Dear colleague,

My first estimate below of the holding current of your diode-triggered rectifier is \textbf{wrong}: it fixes two gains that depend on current.

Define holding as the steady state with the well--substrate junction at zero bias, without leakage or avalanche. Let $x$ and $y$ be the magnitudes of the npn and pnp collector currents, and $\beta_n$, $\beta_p$ the dc ratios of collector to base current. The shunts carry $I_s=V_{BE}/R_{\rm sub}$ and $I_w=V_{EB}/R_{\rm well}$, with both junction drops taken as constant. Each collector feeds the other transistor's base and shunt:
\begin{equation}
y=\frac{x}{\beta_n}+I_s,\qquad x=\frac{y}{\beta_p}+I_w .
\label{balance}
\end{equation}
Solving and adding gives the anode current
\begin{equation}
I_H=x+y=\frac{\beta_n(\beta_p+1)I_s+\beta_p(\beta_n+1)I_w}{\beta_n\beta_p-1},
\label{hold}
\end{equation}
which is positive for $\beta_n\beta_p>1$. With the well floating and the trigger diodes off, $I_w=0$.

Model each base current, at collector current $I$, with a square-root recombination term:
\begin{equation}
f_j(I)=\frac{I+\sqrt{I_rI}}{B_j},\qquad
\beta_j(I)=\frac{B_j}{1+\sqrt{I_r/I}},\qquad j=n,p .
\label{gain}
\end{equation}
I assume plateau gains $B_n=4$ and $B_p=2$, $I_r=1$~mA, $V_{BE}=0.7$~V and $R_{\rm sub}=1000~\Omega$, so $I_s=0.700$~mA. All numbers belong to this model.

\textbf{The wrong attempt.} Take the gains as constants,
\begin{equation}
\beta_n=B_n,\qquad \beta_p=B_p\qquad\mbox{(wrong)}.
\label{slip}
\end{equation}
Then $x=0.400$~mA, $y=0.800$~mA and
\begin{equation}
I_H^{\rm wrong}=\frac{B_n(B_p+1)I_s}{B_nB_p-1}=1.20~\mathrm{mA}.
\label{bad}
\end{equation}

\textbf{The symptom.} This state cannot sustain itself. The pnp collector leaves $y-I_s=0.100$~mA for the npn base, which by (\ref{gain}) needs $f_n(x)=0.258$~mA. The gains at these currents are $\beta_n=1.55$ and $\beta_p=0.944$; putting them back into (\ref{hold}) returns 4.55~mA instead of reproducing (\ref{bad}).

\textbf{The faulty line} is (\ref{slip}). Equation (\ref{hold}) survives, but as an implicit relation: each gain must be evaluated at its own collector current at holding.

\textbf{The mended derivation.} With $I_w=0$, the balance (\ref{balance}) reads $x=f_p(y)$ and $y=f_n(x)+I_s$. Eliminating $x$,
\begin{equation}
g(y)\equiv y-f_n\bigl(f_p(y)\bigr)=I_s,\qquad I_H=y+f_p(y).
\label{mended}
\end{equation}
Both $f_j$ are increasing and concave, so $g$ is convex. It starts at zero, dips negative because of the square roots, and has limiting slope $1-1/(B_nB_p)$. For $B_nB_p>1$, equation (\ref{mended}) therefore has a single positive root. Here it gives $y=1.27$~mA and $x=1.20$~mA, hence
\begin{equation}
I_H=2.48~\mathrm{mA}.
\end{equation}
The gains are now $\beta_n=2.09$ and $\beta_p=1.06$, and with them (\ref{hold}) returns this same current.

\textbf{The size of the error.} Its sign follows from $f_j(I)>I/B_j$: we have $y>I_s+y/(B_nB_p)$ and $x>y/B_p$, so both collector currents exceed their plateau-gain values. In our setting the wrong estimate is 52\% too low, a factor of 2.06, because it uses a gain product of 8 where the product at holding is 2.22.

The factor grows without bound as you weaken the shunt. For $R_{\rm sub}\to\infty$, equation (\ref{bad}) falls to zero, whereas the root of (\ref{mended}) approaches the positive zero of $g$, where $\beta_n\beta_p=1$. A plot of $I_H$ against $1/R_{\rm sub}$ for this model thus meets the axis at 0.613~mA, while fixed gains would send it through the origin.

The mended holding current (\ref{mended}) lies above the fixed-gain line (\ref{bad}) at every shunt conductance, as the plot shows for $B_n=4$, $B_p=2$, $I_r=1$~mA and $V_{BE}=0.7$~V. At the assumed $R_{\rm sub}=1000~\Omega$ (vertical line) the two give 2.48 and 1.20~mA. Toward zero conductance only the wrong estimate vanishes; the mended curve ends on the horizontal line, where $\beta_n\beta_p=1$.

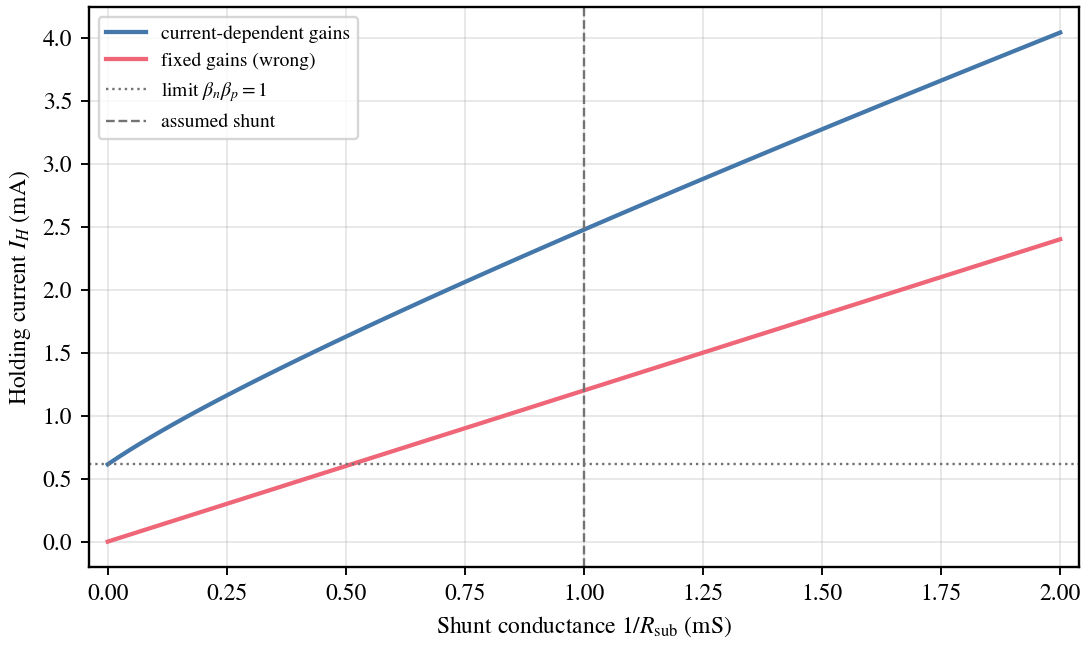

With best regards